# Resistance of a vacancy-depleted space-charge layer

**Problem.** A planar grain boundary in an acceptor-doped oxide lies at $x=0$, and one grain fills $x>0$. The boundary core is positively charged and repels oxygen vacancies. Find (a) the width $w$ of the depleted layer, (b) the ratio of its mean vacancy resistivity to the bulk value, (c) the form of this ratio for a high barrier, (d) the effect of the vacancies' own charge, and (e) numbers for a model boundary in Y-doped ZrO₂.

## Premises and conventions

1. Acceptors have relative charge $-e$, uniform density $A$, and do not move. Vacancies have relative charge $+2e$ and density $c(x)$. No other charges enter.
2. The potential $\phi$ is zero in the bulk and $\phi_0>0$ at $x=0$. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform.
3. Vacancies are dilute, so their electrochemical potential is $\eta=\text{const}+kT\ln c+2e\phi$. Their diffusivity $D$ is uniform.
4. Vacancies carry the whole current, which flows along $x$, is steady, and is small enough for linear response.
5. In parts (a) to (c) the depletion model holds: the charge density is $-eA$ for $0<x<w$ and zero for $x>w$. Part (d) removes this premise.

The reduced barrier is $u=e\phi_0/kT$. Bulk neutrality, $2ec_b=eA$, gives $c_b=A/2$.

## (a) Width and potential

Poisson's equation in the layer is

$$\frac{d^2\phi}{dx^2}=\frac{eA}{\varepsilon}.$$

The neutral bulk has zero field and zero potential. There is no sheet charge at $x=w$, so both $\phi$ and $d\phi/dx$ are continuous and vanish there. Integrating once from $w$ gives

$$\frac{d\phi}{dx}=-\frac{eA}{\varepsilon}(w-x),$$

and integrating again gives

$$\phi(x)=\frac{eA}{2\varepsilon}(w-x)^2 .$$

Setting $\phi(0)=\phi_0$ yields

$$\boxed{w=\sqrt{\frac{2\varepsilon\phi_0}{eA}}},\qquad \phi(x)=\phi_0\left(1-\frac{x}{w}\right)^2 .$$

## (b) Mean resistivity

**Equilibrium density.** Without current $\eta$ is uniform. Equating its values at $x$ and in the bulk gives

$$c(x)=c_b\,e^{-2e\phi(x)/kT}.$$

The factor 2 in the exponent is the vacancy charge number.

**Local conductivity.** The vacancy flux is $-(Dc/kT)\,d\eta/dx$, and each vacancy carries charge $2e$. The current density is therefore

$$j=-\frac{2eDc}{kT}\frac{d\eta}{dx}=-\sigma\,\frac{d}{dx}\left(\frac{\eta}{2e}\right),\qquad \sigma=\frac{4e^2Dc}{kT}.$$

Since $d\eta/dx$ vanishes at equilibrium, a change in $c$ contributes to $j$ at second order. The equilibrium $c(x)$ thus gives the linear response.

**Series addition.** In steady state vacancy conservation makes $j$ independent of $x$. With voltage defined as the drop of $\eta/2e$, the layer's resistance times area is

$$r=\frac{1}{j}\int_0^w\frac{j}{\sigma(x)}\,dx=\int_0^w\rho(x)\,dx,\qquad \rho(x)=\rho_b\,e^{2e\phi(x)/kT},$$

where

$$\rho_b=\frac{kT}{4e^2Dc_b}=\frac{kT}{2e^2DA}.$$

The mean that fixes the resistance is therefore the spatial mean of $\rho$, namely $\bar\rho=r/w$. Inserting the potential from (a) and putting $s=1-x/w$,

$$\boxed{M\equiv\frac{\bar\rho}{\rho_b}=\int_0^1 e^{2us^2}\,ds}.$$

## (c) High barrier

Put $y=s\sqrt{2u}$ and $Y=\sqrt{2u}$. Then

$$M=\frac1Y\int_0^Y e^{y^2}\,dy .$$

Compare the integral with $e^{Y^2}/(2Y)$. Both grow without bound as $Y\to\infty$, so L'Hôpital's rule applies:

$$\lim_{Y\to\infty}\frac{\int_0^Y e^{y^2}dy}{e^{Y^2}/(2Y)}
=\lim_{Y\to\infty}\frac{e^{Y^2}}{e^{Y^2}\left(1-\dfrac{1}{2Y^2}\right)}=1 .$$

Hence $M$ approaches $e^{Y^2}/(2Y^2)$ in ratio, which is

$$\boxed{\frac{\bar\rho}{\rho_b}\simeq\frac{e^{2u}}{4u}\qquad(u\gg1)}.$$

The two factors have a direct reading. The resistivity at $x=0$ is $\rho_b e^{2u}$. The exponent $2u(1-x/w)^2$ has slope $-4u/w$ there, so the initial decay length of the resistivity is $w/(4u)$. Their product, divided by $w$, reproduces the result.

## (d) The vacancies' own charge

The vacancy charge density is $2ec=eA\,e^{-2e\phi/kT}$. Relative to the acceptor charge it is $e^{-2u}$ at the boundary, but it approaches 1 as $\phi\to0$. Restoring it turns Poisson's equation into

$$\frac{d^2\phi}{dx^2}=\frac{eA}{\varepsilon}\left(1-e^{-2e\phi/kT}\right).$$

Multiply by $d\phi/dx$ and integrate from $x$ to the distant bulk, where $\phi$ and its slope vanish:

$$\frac12\left(\frac{d\phi}{dx}\right)^2=\frac{eA}{\varepsilon}\left[\phi-\frac{kT}{2e}\left(1-e^{-2e\phi/kT}\right)\right].$$

With $\psi=2e\phi/kT$ and $w$ kept as the length defined in (a), $e^2A/(\varepsilon kT)=2u/w^2$, and so

$$\frac{d\psi}{dx}=-\frac{\sqrt{8u}}{w}\sqrt{\psi-1+e^{-\psi}} .$$

The potential now has no sharp edge. The suitable quantity is the excess resistance times area over a bulk grain, $\int_0^\infty(\rho-\rho_b)\,dx$. Changing the variable from $x$ to $\psi$ and dividing by $w\rho_b$ gives

$$X=\frac{1}{\sqrt{8u}}\int_0^{2u}\frac{e^{\psi}-1}{\sqrt{\psi-1+e^{-\psi}}}\,d\psi .$$

Let $a=2u$ and compare the integral with $e^a/\sqrt a$, which also diverges. The ratio of their derivatives is

$$\frac{(1-e^{-a})\sqrt a}{\sqrt{a-1+e^{-a}}\,\left(1-\dfrac{1}{2a}\right)}\to1 .$$

L'Hôpital's rule then gives $X\simeq e^{2u}/(\sqrt{8u}\sqrt{2u})=e^{2u}/(4u)$. In the depletion model the same excess is $M-1$, which has the same leading form. The high-barrier result therefore survives when the vacancy charge is restored.

## (e) Model boundary in Y-doped ZrO₂

Take $T=$ 700 K. The assumed parameters of this lightly doped model are $\varepsilon_r=$ 30, $A=$ 10¹⁹ cm⁻³, $\phi_0=$ 0.3 V and $D=$ 10⁻⁸ cm² s⁻¹. The results belong to the model.

**Barrier and width.** The thermal energy is $kT=$ 60.3 meV, so $u=$ 4.97. Part (a) gives $w=$ 9.97 nm.

**Resistivity ratio.** The three expressions give:

| Quantity | Value |
|---|---|
| High-barrier formula, $e^{2u}/(4u)$ | 1050 |
| Depletion integral, $M$ | 1110 |
| Excess with vacancy charge, $X$ | 1180 |

The high-barrier formula lies below both integrals. Relative to the formula, $M$ is larger by 6.1 % and $X$ by 13 %.

Compared with the high-barrier formula, both $M$ and $X$ are larger over the whole plotted range, $X$ by the greater margin, and both approach the formula as the barrier rises. The curves show $M$ and $X$ divided by $e^{2u}/(4u)$ against $\phi_0$, with the temperature held at 700 K. The vertical line marks the model boundary at $\phi_0=$ 0.3 V.

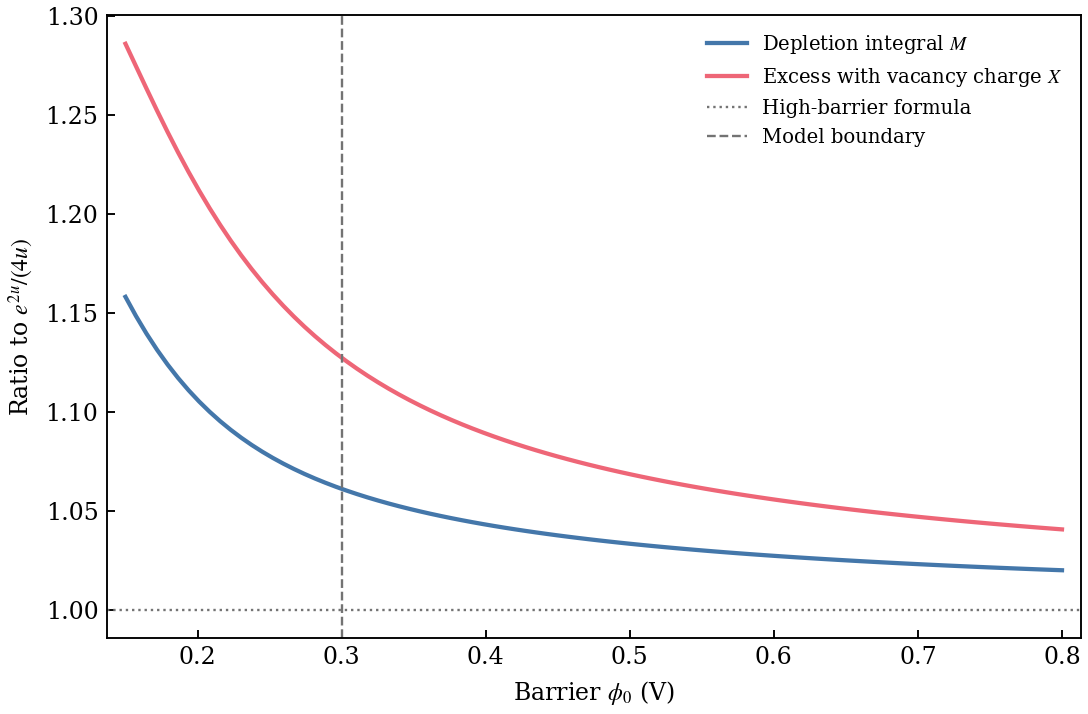

**Resistance.** The bulk resistivity is $\rho_b=kT/(2e^2DA)=$ 1.88 × 10⁶ Ω cm. In the depletion model one layer has

$$r=w\rho_bM,$$

which equals 2090 Ω cm². This is the resistance times area of a bulk slab of thickness $wM=$ 11.1 µm. Two identical layers, one on each side of the core, contribute $2r=$ 4180 Ω cm², with the core's own resistance left out.